Dear colleague,

Two averages describe a burst of anomalous telegraph noise: how long the burst lasts, and how often the defect visits the state from which it can fall silent. Both follow from three rates. I derive them below without assuming that one rate is much smaller than another, so that they hold for your high-k transistor, where silencing competes with ordinary switching.

1. Premises and conventions

One defect in the gate stack has three states, 1, 2 and 3. States 1 and 2 differ in charge by one electron, so the drain current has a different level in each. State 3 is metastable and gives the silence between bursts.

The allowed transitions are

1 → 2 with rate k₁₂,
2 → 1 with rate k₂₁,
2 → 3 with rate k₂₃,
3 → 2, which ends the silence.

There is no direct path between 1 and 3. Gate bias, drain bias and temperature are held fixed, so the rates are constants, and all of them are positive. The process is Markovian: given the present state, the future does not depend on the past.

A burst begins when the defect enters state 2 from state 3. It ends at the next transition 2 → 3. Let N be the number of visits to state 2 in the burst, the first one included, and let T be the duration of the burst. Angle brackets denote averages over bursts. The rate of 3 → 2 does not enter N or T, because both are fixed by what happens between leaving state 3 and returning to it.

2. One visit to state 2

Write a = k₂₁ + k₂₃. Let s(t) be the probability that a visit which began at time 0 is still in progress at time t. Two exits drain it, so

ds/dt = −(k₂₁ + k₂₃) s, s(0) = 1, hence s(t) = exp(−a t).

The probability that the visit ends between t and t + dt by going to state 3 is k₂₃ exp(−a t) dt. Integration over all t gives the probability that a visit ends in silence:

p = ∫₀^∞ k₂₃ exp(−a t) dt = k₂₃/(k₂₁ + k₂₃). (1)

The probability of returning to state 1 instead is

q = 1 − p = k₂₁/(k₂₁ + k₂₃).

The joint density for "length t, destination 3" can be written as

k₂₃ exp(−a t) = p · a exp(−a t),

and the one for destination 1 as

k₂₁ exp(−a t) = q · a exp(−a t).

Each is a product of a probability for the destination and the same density for the length. The length of a visit is therefore independent of where it leads. Whatever the destination, the mean visit to state 2 lasts

⟨U⟩ = ∫₀^∞ t a exp(−a t) dt = 1/a = 1/(k₂₁ + k₂₃). (2)

In particular, the visits that end in a return to state 1 also have the mean length 1/(k₂₁ + k₂₃), and not 1/k₂₁.

State 1 has a single exit, so the same argument gives an exponential length V with mean ⟨V⟩ = 1/k₁₂.

3. The number of visits

A burst has exactly n visits to state 2 if the first n − 1 visits lead back to state 1 and the nth leads to state 3. Each excursion to state 1 ends in state 2, since there is no other exit. By the Markov property the successive choices are independent, so

P(N = n) = qⁿ⁻¹ p, n = 1, 2, 3, … (3)

Because q < 1, these probabilities sum to p/(1 − q) = 1, and a burst ends with probability one.

For the mean, differentiate the geometric series Σ qⁿ = 1/(1 − q), summed from n = 0, with respect to q. This gives Σ n qⁿ⁻¹ = 1/(1 − q)² = 1/p². Therefore

⟨N⟩ = p · 1/p² = 1/p = 1 + k₂₁/k₂₃. (4)

The term 1 is the visit with which the burst opens. The term k₂₁/k₂₃ is the mean number of returns, which equals the mean number of visits to state 1. Each visit to state 1 involves one transition 2 → 1 and one transition 1 → 2, so the mean number of transitions between states 1 and 2 within a burst is

2(⟨N⟩ − 1) = 2k₂₁/k₂₃. (5)

4. The duration

A burst with N visits to state 2 has N − 1 visits to state 1 between them. Its duration is

T = U₁ + … + U_N + V₁ + … + V_(N−1). (6)

The value of N is determined by the destinations alone. Section 2 showed that destinations and lengths are independent, so fixing N = n leaves the mean lengths unchanged:

⟨T | N = n⟩ = n/a + (n − 1)/k₁₂.

Averaging over n with equation (4), and using ⟨N⟩ = a/k₂₃,

⟨T⟩ = (a/k₂₃)(1/a) + (k₂₁/k₂₃)(1/k₁₂)
= 1/k₂₃ + k₂₁/(k₁₂k₂₃),

that is,

⟨T⟩ = (1 + k₂₁/k₁₂)/k₂₃. (7)

The two terms have separate meanings. During a burst the defect spends a mean total time 1/k₂₃ in state 2 and a mean total time k₂₁/(k₁₂k₂₃) in state 1. The first does not depend on k₂₁: faster returns to state 1 shorten each visit to state 2 but increase the number of visits in the same proportion.

5. The same duration from the rate equations

A second route does not count visits at all. Let P₁(t) and P₂(t) be the probabilities that the burst is still running at time t and that the defect is in state 1 or 2. Then

dP₁/dt = −k₁₂P₁ + k₂₁P₂,
dP₂/dt = k₁₂P₁ − (k₂₁ + k₂₃)P₂,

with P₁(0) = 0 and P₂(0) = 1. The coefficient matrix has trace −(k₁₂ + k₂₁ + k₂₃), which is negative, and determinant k₁₂k₂₃, which is positive. Both eigenvalues then have negative real parts, and P₁ and P₂ decay exponentially to zero.

Let I₁ and I₂ be the integrals of P₁ and P₂ from 0 to ∞. These are the mean total times spent in states 1 and 2. Integrating the two equations gives

0 = −k₁₂I₁ + k₂₁I₂,
−1 = k₁₂I₁ − (k₂₁ + k₂₃)I₂.

Their sum is −1 = −k₂₃I₂, so I₂ = 1/k₂₃. The first equation then gives I₁ = k₂₁/(k₁₂k₂₃).

The probability that the burst outlasts t is S(t) = P₁(t) + P₂(t), and the density of T is −dS/dt. Integration by parts, with t S(t) vanishing at both limits, yields

⟨T⟩ = ∫₀^∞ t (−dS/dt) dt = ∫₀^∞ S dt = I₁ + I₂,

which is equation (7) again.

6. The scatter of burst lengths

To judge a measured average you also need the variance of T. Start with N. Differentiating the geometric series twice gives Σ n(n − 1)qⁿ⁻² = 2/p³, hence ⟨N(N − 1)⟩ = p q · 2/p³ = 2q/p². Therefore

Var N = 2q/p² + 1/p − 1/p² = q/p² = k₂₁(k₂₁ + k₂₃)/k₂₃². (8)

An exponential time has a variance equal to the square of its mean. For fixed N = n the lengths in equation (6) are independent, so their variances add to n/a² + (n − 1)/k₁₂². The conditional mean changes by 1/a + 1/k₁₂ for each additional visit. The law of total variance adds the mean of the conditional variance and the variance of the conditional mean:

Var T = ⟨N⟩/a² + (⟨N⟩ − 1)/k₁₂² + (1/a + 1/k₁₂)² Var N.

Insert equations (4) and (8). The terms without k₁₂ are

1/(a k₂₃) + k₂₁/(a k₂₃²) = (k₂₃ + k₂₁)/(a k₂₃²) = 1/k₂₃².

The terms with one factor 1/k₁₂ give 2k₂₁/(k₁₂k₂₃²). Those with 1/k₁₂² give

k₂₁/(k₂₃k₁₂²) + k₂₁(k₂₁ + k₂₃)/(k₂₃²k₁₂²) = k₂₁²/(k₂₃²k₁₂²) + 2k₂₁/(k₂₃k₁₂²).

Collecting everything,

Var T = ⟨T⟩² + 2k₂₁/(k₂₃k₁₂²). (9)

The standard deviation of a burst length thus exceeds its mean. Every burst starts afresh in state 2, so different bursts are independent, and the average over M bursts has the standard error √(Var T/M).

7. What the current trace shows

The trace shows charge, not the label of the state. Two assignments of state 3 are possible within the two-level picture. In both I take it as a premise that silences can be told apart from the stays within a burst.

Case A: state 3 has the current level of state 1. Entry into the burst and exit from it are then visible steps. Each visit to state 2 is a visible pulse, the number of pulses is N, and the visible duration is T. Equations (4) and (7) apply directly to the trace. The number of visible steps is 2N, including the first and the last.

Case B: state 3 has the current level of state 2. The transitions 3 → 2 and 2 → 3 then leave no step. A burst with N = 1 is invisible, and this happens with probability p. A burst with N ≥ 2 shows N − 1 pulses at the level of state 1. Its visible part runs from the first transition 2 → 1 to the last transition 1 → 2, so it contains N − 1 visits to state 1 and N − 2 complete visits to state 2.

For N ≥ 2, equation (3) divided by q gives P(N − 1 = m | N ≥ 2) = qᵐ⁻¹p, with m = 1, 2, 3, … This is the distribution of equation (3) again, so the mean number of visible pulses in a visible burst is 1/p = 1 + k₂₁/k₂₃. The mean visible duration is

⟨T_vis⟩ = (1/p)/k₁₂ + (1/p − 1)/a
= (k₂₁ + k₂₃)/(k₁₂k₂₃) + k₂₁/[k₂₃(k₂₁ + k₂₃)]. (10)

The rates can be recovered in the same way in both cases. Let m̄ be the mean number of visible pulses per visible burst, u the mean length of the complete visits to state 2 within the visible bursts, and w the mean length of the visits to state 1. Then m̄ = a/k₂₃, u = 1/a and w = 1/k₁₂, so that

k₂₃ = 1/(m̄u), k₂₁ = (m̄ − 1)/(m̄u), k₁₂ = 1/w. (11)

If 1/u were read as k₂₁, the result would be too large by the factor 1 + k₂₃/k₂₁.

8. A numerical illustration

Take a model high-k transistor with one such defect and the assumed rates k₁₂ = 150 s⁻¹, k₂₁ = 60 s⁻¹ and k₂₃ = 40 s⁻¹. The ratio k₂₃/k₂₁ is 0.667, so the two exits from state 2 compete on comparable terms. The results below belong to this model.

A visit to state 2 lasts on average 10 ms, whereas 1/k₂₁ would be 16.7 ms. It ends in silence with probability 0.400. From equation (4), a burst contains on average

⟨N⟩ = 1 + 60 / 40 = 2.50

visits to state 2, and from equation (5) 3 transitions between states 1 and 2.

Equation (7) gives the mean duration

⟨T⟩ = (1 + 60 / 150) / (40 s⁻¹) = 35 ms,

of which 25 ms are spent in state 2 and 10 ms in state 1. The standard deviation from equation (9) is 36.9 ms, so an average over 400 bursts has a standard error of 1.84 ms.

If state 3 shares the current level of state 1, the trace shows this mean duration of 35 ms directly. If it shares the level of state 2, a fraction 0.400 of the bursts leaves no step, and the visible ones last on average 31.7 ms by equation (10).

The two mean durations nearly coincide when silencing is slow, cross at k₂₃ = 90 s⁻¹ and then separate: ⟨T⟩ keeps falling, while ⟨T_vis⟩ levels off towards 1/k₁₂, the mean length of one visit to state 1. The curves show equations (7) and (10) as functions of k₂₃, with k₁₂ = 150 s⁻¹ and k₂₁ = 60 s⁻¹ held fixed.

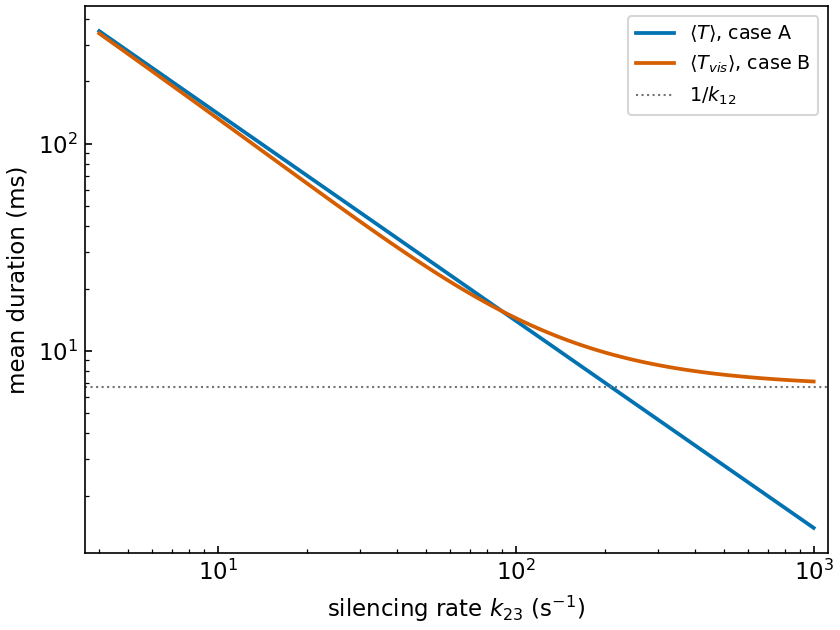

